Dear colleague,

The tension of a liquid--vapour interface is fixed by two functions, the density profile and the direct correlation function of the interface. I derive this relation, the Triezenberg--Zwanzig formula, by finding the cost of a long ripple twice: once from the correlations, and once from the area that the ripple adds. I then reduce it for slowly varying profiles and evaluate it for a Lennard-Jones model of methane.

\paragraph{Premises and conventions.}
Take a classical one-component fluid of spherical particles at temperature $T$ and chemical potential $\mu$, with no external field. Write a position as $\mathbf r=(\mathbf R,z)$, where $\mathbf R=(x,y)$ lies in the plane of the interface. The grand potential, as a functional of the number density, is
\begin{equation}
\Omega[\rho]=kT\int d^3r\,\rho\,[\ln(\rho\Lambda^3)-1]+F_{\rm ex}[\rho]-\mu\int d^3r\,\rho ,
\label{omega}
\end{equation}
where $k$ is Boltzmann's constant, $\Lambda$ the thermal wavelength and $F_{\rm ex}$ the excess free energy due to the interactions. The direct correlation function is defined by
\begin{equation}
c(\mathbf r_1,\mathbf r_2)=-\frac{1}{kT}\,
\frac{\delta^2F_{\rm ex}}{\delta\rho(\mathbf r_1)\,\delta\rho(\mathbf r_2)} .
\label{cdef}
\end{equation}
I ask you to grant five premises.

(i) $F_{\rm ex}$ is smooth and is unchanged by translations and rotations of the density.

(ii) $T$ and $\mu$ lie on the coexistence line, so that liquid and vapour, of densities $\rho_l$ and $\rho_v$, have the same grand potential density $-p$, with $p$ the pressure. A planar profile $\rho(z)$, running from $\rho_l$ at $z\to-\infty$ to $\rho_v$ at $z\to+\infty$, makes $\Omega$ stationary and minimises it among planar profiles. Its derivative $\rho'$ is integrable and square integrable. The tension is the excess grand potential per area,
\begin{equation}
\gamma=\frac{\Omega[\rho]+pV}{A},
\label{gdef}
\end{equation}
for a large volume $V$ of cross-section $A$.

By (i), the function $c$ of this profile depends on $z_1$, $z_2$ and $R=|\mathbf R_1-\mathbf R_2|$, and by \eqref{cdef} it is symmetric in $z_1$ and $z_2$. The average of $\cos(qR\cos\phi)$ over the angle $\phi$ is the Bessel function $J_0(qR)$, so the transform of $c$ in the plane is
\begin{equation}
\tilde c(q;z_1,z_2)=\int d^2R\,J_0(qR)\,c(R;z_1,z_2).
\end{equation}
I use it to define the symmetric kernel
\begin{equation}
K_q(z_1,z_2)=\frac{\delta(z_1-z_2)}{\rho(z_1)}-\tilde c(q;z_1,z_2),
\label{kernel}
\end{equation}
and I write $\langle\varphi|K_q|\psi\rangle=\iint dz_1dz_2\,\varphi(z_1)K_q(z_1,z_2)\psi(z_2)$ and $\|\varphi\|^2=\int dz\,\varphi^2$.

(iii) The correlations have a bounded second moment: there is a constant $B$ such that $\int dz_2\int d^2R\,R^2|c|\le 4B$ for every $z_1$.

(iv) The profile is stable against changes of shape: there is a $\kappa>0$ such that $\langle\varphi|K_0|\varphi\rangle\ge\kappa\|\varphi\|^2$ for every $\varphi$ orthogonal to $\rho'$.

(v) When the interface is displaced by a slowly varying height $h(\mathbf R)$, the excess grand potential is the integral over the plane of a local density, which can be expanded in derivatives of $h$ up to terms that contain two derivatives.

\paragraph{A uniform shift costs nothing.}
Stationarity of \eqref{omega} means
\begin{equation}
kT\ln[\rho(z_1)\Lambda^3]+\frac{\delta F_{\rm ex}}{\delta\rho(\mathbf r_1)}=\mu .
\label{euler}
\end{equation}
By (i), the shifted profile $\rho(z-h)$ solves this equation for any constant $h$, with the same $\mu$. Differentiate with respect to $h$ at $h=0$, use the chain rule with \eqref{cdef}, and divide by $-kT$:
\begin{equation}
\frac{\rho'(z_1)}{\rho(z_1)}-\int dz_2\,\tilde c(0;z_1,z_2)\,\rho'(z_2)=0 .
\label{zero}
\end{equation}
Thus $\rho'$ is an eigenfunction of $K_0$ with eigenvalue zero.

\paragraph{The cost of a ripple.}
Now let the shift depend on position,
\begin{equation}
\rho_h(\mathbf r)=\rho\bigl(z-h(x)\bigr),\qquad h(x)=h_0\cos qx ,
\label{ripple}
\end{equation}
with a whole number of wavelengths across the area $A$. The density changes by $\delta\rho=-h\rho'+\tfrac12h^2\rho''+\dots$. The first variation of $\Omega$ vanishes by \eqref{euler}, whatever $\delta\rho$ is, so the term in $\rho''$ does not contribute at order $h_0^2$. The second variation follows from \eqref{omega} and \eqref{cdef}:
\begin{equation}
\Delta\Omega=\frac{kT}{2}\iint d^3r_1d^3r_2\,\delta\rho(\mathbf r_1)
\left[\frac{\delta(\mathbf r_1-\mathbf r_2)}{\rho(z_1)}-c(\mathbf r_1,\mathbf r_2)\right]\delta\rho(\mathbf r_2).
\label{second}
\end{equation}
Insert $\delta\rho=-h_0\rho'(z)\cos qx$ and put $x_2=x_1+X$. Then $\cos qx_2=\cos qx_1\cos qX-\sin qx_1\sin qX$. The sine term integrates to zero because $c$ is even in $X$, and the cosine term produces $\tilde c(q;z_1,z_2)$. The remaining integral of $\cos^2qx_1$ over the plane is $A/2$. To order $h_0^2$, therefore,
\begin{equation}
\Delta\Omega=\frac{kT}{4}\,Ah_0^2\,\langle\rho'|K_q|\rho'\rangle .
\label{cost}
\end{equation}
By \eqref{zero} we may subtract $\langle\rho'|K_0|\rho'\rangle=0$. This removes the ideal-gas term and leaves
\begin{equation}
\Delta\Omega=\frac{kT}{4}\,Ah_0^2\iint dz_1dz_2\,\rho'(z_1)\rho'(z_2)
\int d^2R\,[1-J_0(qR)]\,c(R;z_1,z_2).
\label{costq}
\end{equation}

\paragraph{The long-wave limit.}
The inequality $0\le1-\cos\theta\le\theta^2/2$, with $\theta=qR\cos\phi$, can be averaged over $\phi$. Since the mean of $\cos^2\phi$ is $1/2$, this average and that of the Taylor series give
\begin{equation}
0\le1-J_0(qR)\le\frac{q^2R^2}{4},\qquad
\lim_{q\to0}\frac{1-J_0(qR)}{q^2}=\frac{R^2}{4}.
\label{bessel}
\end{equation}
Divide \eqref{costq} by $q^2$. Its integrand is then bounded by $|\rho'(z_1)\rho'(z_2)|R^2|c|/4$. Because $|\rho'(z_1)\rho'(z_2)|\le[\rho'(z_1)^2+\rho'(z_2)^2]/2$, premise (iii) bounds the integral of this function by $B\|\rho'\|^2$. The dominated convergence theorem lets us take the limit under the integral, with the result
\begin{equation}
\Delta\Omega=\frac{Ah_0^2q^2}{4}\,\Gamma+o(q^2),
\label{long}
\end{equation}
where
\begin{equation}
\Gamma=\frac{kT}{4}\iint dz_1dz_2\,\rho'(z_1)\rho'(z_2)\int d^2R\,R^2c(R;z_1,z_2).
\label{Gamma}
\end{equation}
No moment of $c$ beyond the second has been used.

\paragraph{Relaxation of the shape does not change $\Gamma$.}
In \eqref{ripple} I moved the profile rigidly, so I must show you that the fluid cannot lower the $q^2$ term by changing its shape. Components of $\delta\rho$ with other wave vectors do not couple to the ripple in \eqref{second}, because the kernel is invariant under translations in the plane. Take then $\delta\rho=-h_0[\rho'(z)+\varphi(z)]\cos qx$. A part of $\varphi$ along $\rho'$ would redefine $h_0$, so choose $\varphi$ orthogonal to $\rho'$. The bracket in \eqref{cost} gains
\begin{equation}
S=2\langle\varphi|K_q-K_0|\rho'\rangle+\langle\varphi|K_q|\varphi\rangle ,
\end{equation}
where \eqref{zero} has been used in the first term. By \eqref{bessel}, premise (iii) and Schur's test for a symmetric kernel, the operator norm of $K_q-K_0$ is at most $Bq^2$. With (iv), and for $Bq^2<\kappa$,
\begin{equation}
S\ge-2Bq^2\|\rho'\|\,\|\varphi\|+(\kappa-Bq^2)\|\varphi\|^2
\ge-\frac{B^2q^4\|\rho'\|^2}{\kappa-Bq^2}.
\end{equation}
The last step minimises the quadratic in $\|\varphi\|$. Since $\varphi=0$ gives $S=0$, the least value of $S$ lies between this bound and zero. Relaxation saves at most a term of order $q^4$, and \eqref{long} stands.

\paragraph{The coefficient is the tension.}
It remains to connect $\Gamma$ with the definition \eqref{gdef}. Let $g$ be the local density of premise (v), the excess grand potential per projected area. It cannot depend on $h$ itself, since a uniform shift costs nothing. Symmetry under rotations about the $z$ axis leaves two terms with two derivatives:
\begin{equation}
g=\gamma+g_1\nabla^2h+\tfrac12g_2|\nabla h|^2+\dots
\label{local}
\end{equation}
For the ripple, $\nabla^2h$ integrates to zero and $|\nabla h|^2$ has the mean $h_0^2q^2/2$. The cost is $g_2Ah_0^2q^2/4$, and comparison with \eqref{long} gives $g_2=\Gamma$.

Now apply \eqref{local} to a uniform tilt, $h=sx$. Put $\lambda=\sqrt{1+s^2}$ and let $n=(z-sx)/\lambda$ be the distance along the normal of the tilted plane. The density is $\rho(z-sx)=\rho(\lambda n)$, which is the equilibrium profile, rotated and compressed by the factor $\lambda$. The rotation costs nothing by (i). The compression changes the excess per true area by a term of order $(\lambda-1)^2$, that is of order $s^4$, because the profile is stationary. The true area is $\lambda$ times the projected area, so
\begin{equation}
g=\lambda\,[\gamma+O(s^4)]=\gamma+\tfrac12\gamma s^2+O(s^4).
\end{equation}
Hence $g_2=\gamma$, and the ripple costs $\gamma$ times the added area $Ah_0^2q^2/4$. Equating the two values of $g_2$ gives the Triezenberg--Zwanzig formula, valid under premises (i) to (v):
\begin{equation}
\boxed{\;\gamma=\frac{kT}{4}\int dz_1\int dz_2\,\rho'(z_1)\,\rho'(z_2)\int d^2R\,R^2\,c(R;z_1,z_2)\;}
\label{TZ}
\end{equation}

\paragraph{Slow profiles.}
Add the premise that the profile varies slowly over the distances that carry the second moment of $c$. By this I mean that in \eqref{TZ} we may replace $\rho'(z_2)$ by $\rho'(z_1)$, and $c$ by the isotropic function $c(r;\rho)$ of a uniform fluid at the local density, with $r^2=R^2+(z_1-z_2)^2$. The integrals over $z_2$ and $\mathbf R$ then combine into one over all space. The mean of $R^2=x^2+y^2$ on a sphere is $2r^2/3$, and $\tfrac14\cdot\tfrac23=\tfrac16$, so
\begin{equation}
\gamma\simeq\int dz\,m(\rho)\,\rho'(z)^2,\qquad
m(\rho)=\frac{kT}{6}\int d^3r\,r^2c(r;\rho).
\label{slow}
\end{equation}
If $m$ does not depend on density, this is $m\int\rho'^2dz$.

\paragraph{The random phase closure.}
Take the Lennard-Jones potential $4\epsilon[(\sigma/r)^{12}-(\sigma/r)^6]$, whose minimum lies at $r_m=2^{1/6}\sigma$, and define its attractive part as
\begin{equation}
u_{\rm att}(r)=\begin{cases}-\epsilon,&r\le r_m,\\
\epsilon\,[(r_m/r)^{12}-2(r_m/r)^6],&r>r_m.\end{cases}
\end{equation}
The model treats this attraction in mean field, and the repulsion as a local free energy density of hard spheres, assumed to have the diameter $\sigma$ and the Carnahan--Starling form:
\begin{equation}
\Omega[\rho]=\int d^3r\,[f_{\rm hs}(\rho)-\mu\rho]
+\frac12\iint d^3r_1d^3r_2\,\rho(\mathbf r_1)\rho(\mathbf r_2)\,u_{\rm att}(r_{12}),
\label{model}
\end{equation}
\begin{equation}
f_{\rm hs}=kT\rho\left[\ln(\rho\Lambda^3)-1+\frac{4\eta-3\eta^2}{(1-\eta)^2}\right],
\qquad\eta=\frac{\pi\sigma^3\rho}{6}.
\end{equation}
Here $r_{12}=|\mathbf r_1-\mathbf r_2|$. By \eqref{cdef}, $c$ is $-u_{\rm att}/kT$ plus a hard-sphere term proportional to $\delta(\mathbf r_1-\mathbf r_2)$. The factor $R^2$ removes that term from \eqref{TZ}, so we may use $c=-u_{\rm att}/kT$ there. The uniform fluid has the free energy density $f=f_{\rm hs}-a\rho^2$, and integration over the two ranges of $r$ gives
\begin{equation}
a=-\frac12\int d^3r\,u_{\rm att}=\frac{16\pi}{9}\epsilon r_m^3,\qquad
m=-\frac16\int d^3r\,r^2u_{\rm att}=\frac{48\pi}{35}\epsilon r_m^5 .
\end{equation}
Premise (iii) is thus met with $B=m/kT$.

For two planes a distance $t$ apart, $R\,dR=r\,dr$, so the two moments of the attraction that we need are
\begin{equation}
w(t)=\int d^2R\,u_{\rm att}=2\pi\int_{|t|}^\infty dr\,r\,u_{\rm att}(r),
\end{equation}
\begin{equation}
w_2(t)=\int d^2R\,R^2u_{\rm att}=2\pi\int_{|t|}^\infty dr\,r\,(r^2-t^2)\,u_{\rm att}(r).
\end{equation}
Both are negative, and differentiation of the second gives $w_2'=-2tw$. With $\tau=|t|/r_m$,
\begin{equation}
w=-\pi\epsilon r_m^2\begin{cases}\frac95-\tau^2,&\tau\le1,\\
\tau^{-4}-\frac15\tau^{-10},&\tau>1,\end{cases}
\end{equation}
\begin{equation}
w_2=-\pi\epsilon r_m^4\begin{cases}\frac94-\frac95\tau^2+\frac12\tau^4,&\tau\le1,\\
\tau^{-2}-\frac1{20}\tau^{-8},&\tau>1.\end{cases}
\end{equation}

\paragraph{A direct proof for the model.}
For this functional you can verify \eqref{TZ} without any ripple. For any planar profile that joins the two bulk densities, define
\begin{equation}
C(t)=\int dz\,\rho'(z)\rho'(z+t),\qquad D(t)=\int dz\,[\rho(z+t)-\rho(z)]^2 .
\end{equation}
Differentiating once and shifting $z$ gives $D'=2\int dz\,[\rho(z)-\rho(z-t)]\rho'(z)$, and so $D''=2C$. In \eqref{model} write the product of the two densities as half the sum of their squares minus half the square of their difference. The excess \eqref{gdef} becomes
\begin{equation}
\gamma[\rho]=\int dz\,\Delta\omega\bigl(\rho(z)\bigr)-\frac14\int dt\,w(t)D(t),
\qquad\Delta\omega=f-\mu\rho+p .
\label{direct}
\end{equation}
Integrals over $z$ and $t$ run over the whole real line. For the same profile, \eqref{Gamma} gives
\begin{equation}
\Gamma[\rho]=-\frac14\int dt\,w_2C=-\frac18\int dt\,w_2''D=\frac14\int dt\,(w+tw')D .
\label{parts}
\end{equation}
The boundary terms of the two integrations by parts vanish, since $w_2$ falls as $t^{-2}$ while $D$ grows as $|t|$.

Now stretch the profile to $\rho(z/\nu)$. Then $D(t)$ becomes $\nu D(t/\nu)$, and \eqref{direct} becomes
\begin{equation}
\gamma_\nu=\nu\int dz\,\Delta\omega-\frac{\nu^2}{4}\int dt\,w(\nu t)D(t).
\end{equation}
Its derivative at $\nu=1$ is $\int dz\,\Delta\omega-\tfrac14\int dt\,(2w+tw')D$. Subtracting this from \eqref{direct} and comparing with \eqref{parts}, we find
\begin{equation}
\Gamma[\rho]=\gamma[\rho]-\left.\frac{d\gamma_\nu}{d\nu}\right|_{\nu=1}.
\label{stretch}
\end{equation}
The equilibrium profile is stationary under stretching, which proves \eqref{TZ} again. Equation \eqref{stretch} also shows that $\Gamma[\rho]=\gamma[\rho]$ for a trial profile whose width has been optimised. By (ii), that common value is an upper bound on the tension of the model.

\paragraph{Numerical illustration.}
As a model of methane I take the assumed round parameters $\epsilon/k=$ 150 K and $\sigma=$ 0.37 nm, so that $r_m=$ 0.415 nm; the numbers that follow belong to this model. At $T=$ 120 K, equality of $\mu=df/d\rho$ and of $p=\mu\rho-f$ in the two phases gives $\rho_l=$ 16.0 nm$^{-3}$ and $\rho_v=$ 0.0687 nm$^{-3}$, at $p=$ 0.111 MPa. With $\Delta\rho=\rho_l-\rho_v$, choose the trial profile
\begin{equation}
\rho(z)=\rho_v+\frac{\Delta\rho}{2}\,\mathrm{erfc}\!\left(\frac{z}{\sqrt2\,\ell}\right).
\end{equation}
Its derivative is a Gaussian of standard deviation $\ell$, so $C$ is a Gaussian too. Integrating $D''=2C$ twice from $D(0)=D'(0)=0$ gives $D$:
\begin{equation}
C=\frac{\Delta\rho^2}{2\sqrt\pi\,\ell}\,e^{-t^2/4\ell^2},\qquad
D=\Delta\rho^2\left[t\,\mathrm{erf}\frac{t}{2\ell}-\frac{2\ell}{\sqrt\pi}\left(1-e^{-t^2/4\ell^2}\right)\right].
\end{equation}
The first term of \eqref{direct} is $\ell W$, where $W=\int d\xi\,\Delta\omega(\rho(\ell\xi))$ does not depend on $\ell$; quadrature gives $W=$ 23.9 MPa. Since $\partial D/\partial\ell=-(2\Delta\rho^2/\sqrt\pi)(1-e^{-t^2/4\ell^2})$, the excess is stationary when
\begin{equation}
W=-\frac{\Delta\rho^2}{2\sqrt\pi}\int dt\,w(t)\left(1-e^{-t^2/4\ell^2}\right).
\end{equation}
The right side decreases monotonically with $\ell$, so the root is unique and is a minimum of the excess. It lies at $\ell=$ 0.298 nm. At this width the Triezenberg--Zwanzig integral,
\begin{equation}
\Gamma=-\frac{\Delta\rho^2}{8\sqrt\pi\,\ell}\int dt\,w_2(t)\,e^{-t^2/4\ell^2},
\label{number}
\end{equation}
equals 17.01 mN/m. The two terms of \eqref{direct}, computed separately, are 7.13 and 9.88 mN/m. Their sum is 17.01 mN/m, as \eqref{stretch} requires.

The slow-profile form \eqref{slow} amounts to replacing the exponential in \eqref{number} by one, because $\int w_2\,dt=-4m$. As $w_2$ is negative, it exceeds $\Gamma$ at any finite width, and the ratio of the two tends to one as $\ell/r_m\to\infty$. Here $\ell/r_m=$ 0.72 and $m=$ 0.688 meV\,nm$^5$, so that $m\Delta\rho^2/(2\sqrt\pi\,\ell)=$ 26.5 mN/m, which is 1.56 times the full integral. The full integral bounds the tension of the model at 120 K from above: $\gamma\le$ 17.0 mN/m.

Compared with the direct excess $\gamma[\rho]$, the integral $\Gamma[\rho]$ is too large for a narrow trial profile and too small for a broad one, as you can see in the figure, where I vary $\ell$ at $T=$ 120 K with the bulk densities held fixed. The two curves cross at the minimum of $\gamma[\rho]$, at $\ell=$ 0.298 nm, as \eqref{stretch} requires. The slow-profile form lies above $\Gamma[\rho]$ at every width and approaches it only gradually as the profile broadens.

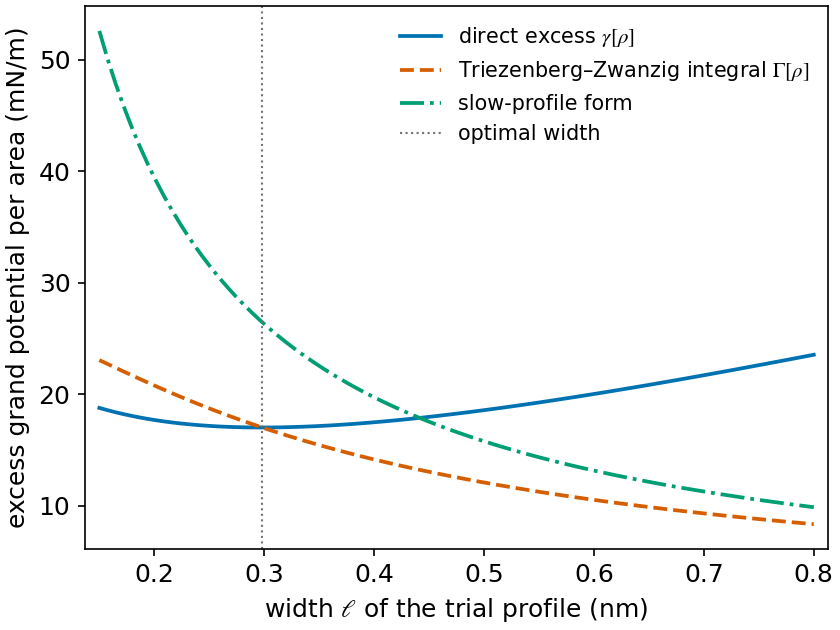

With best regards.